\section{Charge to breakdown from trap generation}

\subsection{Result and conventions}

A silicon oxynitride (SiON) gate film 1.5~nm thick is stressed in an n-channel transistor in inversion. The gate voltage $V$ is positive and constant, and electrons tunnel from the channel to the gate. If each injected electron creates $P_g$ traps on average, and the film breaks down when the generated traps reach the density $N_{bd}$, then
\begin{equation}
Q_{bd}=\frac{qN_{bd}}{P_g},\qquad
t_{bd}=\frac{qN_{bd}}{J P_g},
\label{eq:result}
\end{equation}
and, at constant $N_{bd}$,
\begin{equation}
-\frac{d\ln t_{bd}}{dV}=\frac{d\ln J}{dV}+\frac{d\ln P_g}{dV}.
\label{eq:accel}
\end{equation}

The symbols have these meanings:
\begin{itemize}
\item $q>0$ is the elementary charge.
\item $J>0$ is the magnitude of the injected electron current density. Hole current is not counted in it.
\item $Q_{bd}$ is the magnitude of the injected electron charge per unit gate area at breakdown, and $t_{bd}$ is the stress time at breakdown.
\item $N_{bd}$ is an areal density. It counts the generated traps through the whole film thickness, per unit gate area.
\item $P_g$ is the generation efficiency, a pure number. It counts the traps that one electron creates on its whole way through the film.
\end{itemize}
Both $N_{bd}$ and $P_g$ refer to the whole thickness. A volume density must therefore be multiplied by the film thickness before it enters Eq.~\eqref{eq:result}. Temperature is held fixed in every derivative with respect to $V$. Inside a logarithm, each quantity is divided by its unit, which drops out on differentiation.

\subsection{Route 1: a balance of trap density}

Let $N(t)$ be the areal density of generated traps after stress time $t$. During $dt$, the number of electrons injected per unit area is $J\,dt/q$. Each creates $P_g$ traps on average, so
\begin{equation}
dN=\frac{P_gJ}{q}\,dt .
\label{eq:rate}
\end{equation}
The charge injected per unit area in the same interval is $dQ=J\,dt$. Replacing $J\,dt$ by $dQ$ removes the time:
\begin{equation}
\frac{dN}{dQ}=\frac{P_g}{q}.
\label{eq:dNdQ}
\end{equation}
With $P_g$ constant during the stress and $N=0$ at $Q=0$, integration gives
\begin{equation}
N=\frac{P_gQ}{q}.
\end{equation}
Breakdown is the condition $N=N_{bd}$. Solving it for the charge gives $Q_{bd}=qN_{bd}/P_g$, the first part of Eq.~\eqref{eq:result}. This step does not require a constant current.

For a current density that is constant in time, $Q=Jt$. Then $t_{bd}=Q_{bd}/J$, which is the second part of Eq.~\eqref{eq:result}.

For the voltage acceleration, write the trap density as a function of time and voltage:
\begin{equation}
N(t,V)=\frac{J(V)P_g(V)\,t}{q}.
\end{equation}
On the curve $t=t_{bd}(V)$ this density equals $N_{bd}$ at every voltage. Since $N_{bd}$ is constant, the total derivative along the curve vanishes:
\begin{equation}
\frac{\partial N}{\partial t}\,\frac{dt_{bd}}{dV}
+\frac{\partial N}{\partial V}=0 .
\end{equation}
Inserting the two partial derivatives gives
\begin{equation}
\frac{JP_g}{q}\,\frac{dt_{bd}}{dV}
+\frac{t_{bd}}{q}\left(P_g\frac{dJ}{dV}+J\frac{dP_g}{dV}\right)=0 .
\end{equation}
Division by $JP_gt_{bd}/q$ turns each term into a logarithmic derivative:
\begin{equation}
\frac{d\ln t_{bd}}{dV}+\frac{d\ln J}{dV}+\frac{d\ln P_g}{dV}=0 ,
\end{equation}
which is Eq.~\eqref{eq:accel}.

The same calculation shows what constant $N_{bd}$ contributes. If $N_{bd}$ depends on voltage, the total derivative equals $dN_{bd}/dV$ instead of zero. Since $JP_gt_{bd}/q=N_{bd}$, the division then gives
\begin{equation}
-\frac{d\ln t_{bd}}{dV}=\frac{d\ln J}{dV}+\frac{d\ln P_g}{dV}
-\frac{d\ln N_{bd}}{dV}.
\end{equation}

\subsection{Route 2: counting electrons up to the last trap}

This route uses no rate equation. It follows single electrons through a gate of area $A$ and asks how many are needed, on average, to create the final trap.

Let $M=AN_{bd}$ be a whole number. Breakdown comes with the $M$th generated trap. Each electron creates one trap with probability $P_g$, where $0<P_g\le1$, and no trap with probability $1-P_g$. The outcomes for different electrons are independent.

Let $K$ be the number of electrons needed for the next trap, including the electron that creates it. The event $K>k$ means that $k$ electrons in a row have created nothing, so
\begin{equation}
\Pr(K>k)=(1-P_g)^k .
\end{equation}
The number $K$ equals the number of integers $k\ge0$ that satisfy $k<K$. Its mean is therefore the sum of these probabilities, a geometric series:
\begin{equation}
\langle K\rangle=\sum_{k=0}^{\infty}(1-P_g)^k=\frac{1}{P_g}.
\end{equation}
Breakdown needs $M$ such waits in succession. The mean total number of electrons is the sum of the mean waits:
\begin{equation}
\langle n\rangle=\frac{M}{P_g}=\frac{AN_{bd}}{P_g}.
\end{equation}
Each electron carries the charge magnitude $q$, so the mean charge per unit area at breakdown is
\begin{equation}
\langle Q_{bd}\rangle=\frac{q\langle n\rangle}{A}=\frac{qN_{bd}}{P_g}.
\end{equation}

For the time, let the intervals between successive electrons have the mean $\tau=q/(JA)$, and count the wait for the first electron as one such interval. Let the intervals be independent of whether electrons create traps. For a given $n$ the mean time is $n\tau$. Averaging over $n$ gives
\begin{equation}
\langle t_{bd}\rangle=\tau\langle n\rangle
=\frac{q}{JA}\,\frac{AN_{bd}}{P_g}=\frac{qN_{bd}}{JP_g}.
\end{equation}
The gate area cancels because $N_{bd}$ is held fixed.

Now compare two stresses, at $V$ and at $V+\delta$, that end at the same $M$. The ratio of their mean times is
\begin{equation}
\frac{\langle t_{bd}\rangle(V)}{\langle t_{bd}\rangle(V+\delta)}
=\frac{J(V+\delta)}{J(V)}\,\frac{P_g(V+\delta)}{P_g(V)} .
\end{equation}
Taking the logarithm, dividing by $\delta$ and letting $\delta\to0$ gives Eq.~\eqref{eq:accel} for the mean time.

The counting also gives the spread of the electron number. Because $K^2$ is the sum of the first $K$ odd numbers,
\begin{equation}
\langle K^2\rangle=\sum_{k=0}^{\infty}(2k+1)(1-P_g)^k
=\frac{2-P_g}{P_g^2}.
\end{equation}
Subtracting $\langle K\rangle^2$ leaves the variance $(1-P_g)/P_g^2$ for one wait. The variances of $M$ independent waits add, so the standard deviation $\sigma_n$ obeys
\begin{equation}
\frac{\sigma_n}{\langle n\rangle}=\sqrt{\frac{1-P_g}{M}} .
\label{eq:spread}
\end{equation}

\subsection{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The count of generated traps starts at zero, and no generated trap is removed during the stress.
\item Breakdown occurs at a fixed $N_{bd}$, the same for every device considered.
\item At a given voltage, $P_g$ does not change as traps accumulate.
\item $J$ and $P_g$ are positive and differentiable functions of $V$. For Eq.~\eqref{eq:accel}, $N_{bd}$ does not depend on $V$.
\end{itemize}

Route 1 further treats $N$ as a smooth quantity and replaces the yield of each electron by its average. It does not ask how the traps are shared among the electrons, so one electron may create several. The charge formula holds for a current that varies in time, while the time formula requires a constant $J$.

Route 2 further assumes at most one trap per electron, independent outcomes and a whole number $M$. For the time formula it also assumes a constant mean interval $\tau$, with intervals independent of trap creation. Its results are mean values, and Eq.~\eqref{eq:spread} describes the scatter around the mean electron number at fixed $M$.

\subsection{Worked example}

Take a model film with the assumed critical density $N_{bd}=0.01~\mathrm{nm^{-2}}$. Spread over the thickness of 1.5~nm, this is one trap per 150~nm$^3$ of film. Let the current and the efficiency follow the assumed laws
\begin{equation}
J=J_0\,e^{a(V-V_0)},\qquad P_g=P_0\left(\frac{V}{V_0}\right)^{b},
\end{equation}
with $V_0=2$~V. The assumed parameters are $J_0=100~\mathrm{A/cm^2}$, $P_0=10^{-13}$, $a=3~\mathrm{V^{-1}}$ and $b=20$. Equation~\eqref{eq:accel} becomes
\begin{equation}
-\frac{d\ln t_{bd}}{dV}=a+\frac{b}{V}.
\end{equation}
The results at two gate voltages are:

\begin{center}
\begin{tabular}{lcc}
\hline
Gate voltage (V) & 2 & 1.6\\
$Q_{bd}$ (C/$\mu$m$^2$) & 0.0160 & 1.39\\
$t_{bd}$ (h) & 4.45 & 1280\\
$-d\ln t_{bd}/dV$ (V$^{-1}$) & 13 & 15.5\\
\hline
\end{tabular}
\end{center}

The lower voltage lengthens the lifetime in two ways: fewer electrons cross per second, and each creates fewer traps. Leaving out the change in $P_g$ would give 14.8~h at 1.6~V.

The term $b/V$ grows as the voltage falls. A straight line for $\ln t_{bd}$ against $V$, drawn with the slope at 2~V, therefore projects too short a time. At 1.6~V it gives 807~h, and the model's lifetime is 1.59 times longer.

The breakdown time $t_{bd}$ is plotted on a logarithmic scale against the gate voltage, with $N_{bd}=0.01~\mathrm{nm^{-2}}$, $J_0=100~\mathrm{A/cm^2}$, $P_0=10^{-13}$, $a=3~\mathrm{V^{-1}}$ and $b=20$ held fixed. The model curve bends upward away from the straight line as the voltage falls below 2~V, so the projection falls short by a growing factor. With $P_g$ fixed at $P_0$, only the current changes, and the time rises much less.

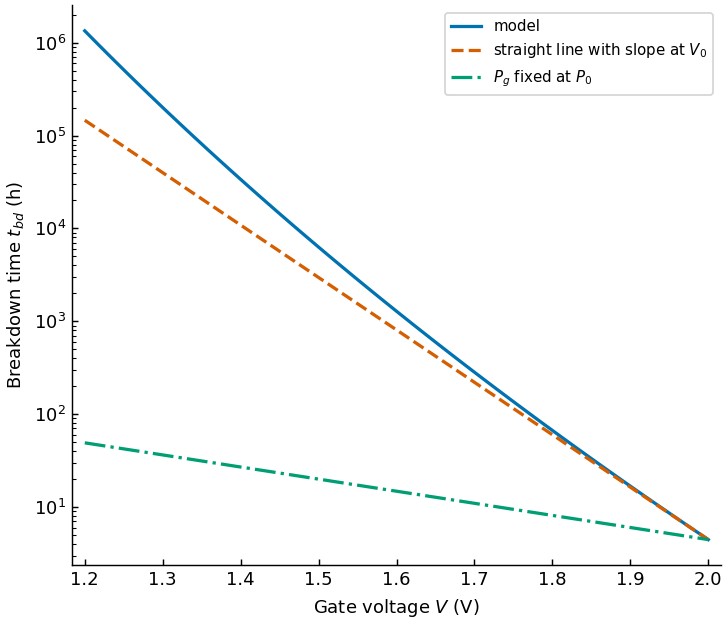

For a gate area of 0.04~$\mu$m$^2$, the critical number of traps is $M=400$. Equation~\eqref{eq:spread} then gives a relative standard deviation of 5\% for the electron number at 2~V.

\subsection{When stress-induced leakage raises the current}

Suppose the generated traps add leakage, so that at fixed voltage
\begin{equation}
J=J_i\left(1+s\,\frac{N}{N_{bd}}\right),\qquad s>0 ,
\end{equation}
where $J_i$ is the initial current density. Let the added electrons create traps with the same $P_g$. Equation~\eqref{eq:dNdQ} contains no $J$, so $Q_{bd}$ is unchanged. The time follows from Eq.~\eqref{eq:rate} with $y=N/N_{bd}$:
\begin{equation}
t_{bd}=\frac{qN_{bd}}{J_iP_g}\int_0^1\frac{dy}{1+sy}
=\frac{qN_{bd}}{J_iP_g}\,\frac{\ln(1+s)}{s}.
\end{equation}
The integrand is below 1 for $y>0$, so breakdown comes earlier than at constant $J_i$. For an assumed $s=0.5$ and $J_i=J_0$, the lifetime at 2~V falls from 4.45~h to 3.61~h. If $s$ does not depend on voltage, the added factor drops out of the logarithmic derivative, and Eq.~\eqref{eq:accel} holds with $J_i$ in place of $J$.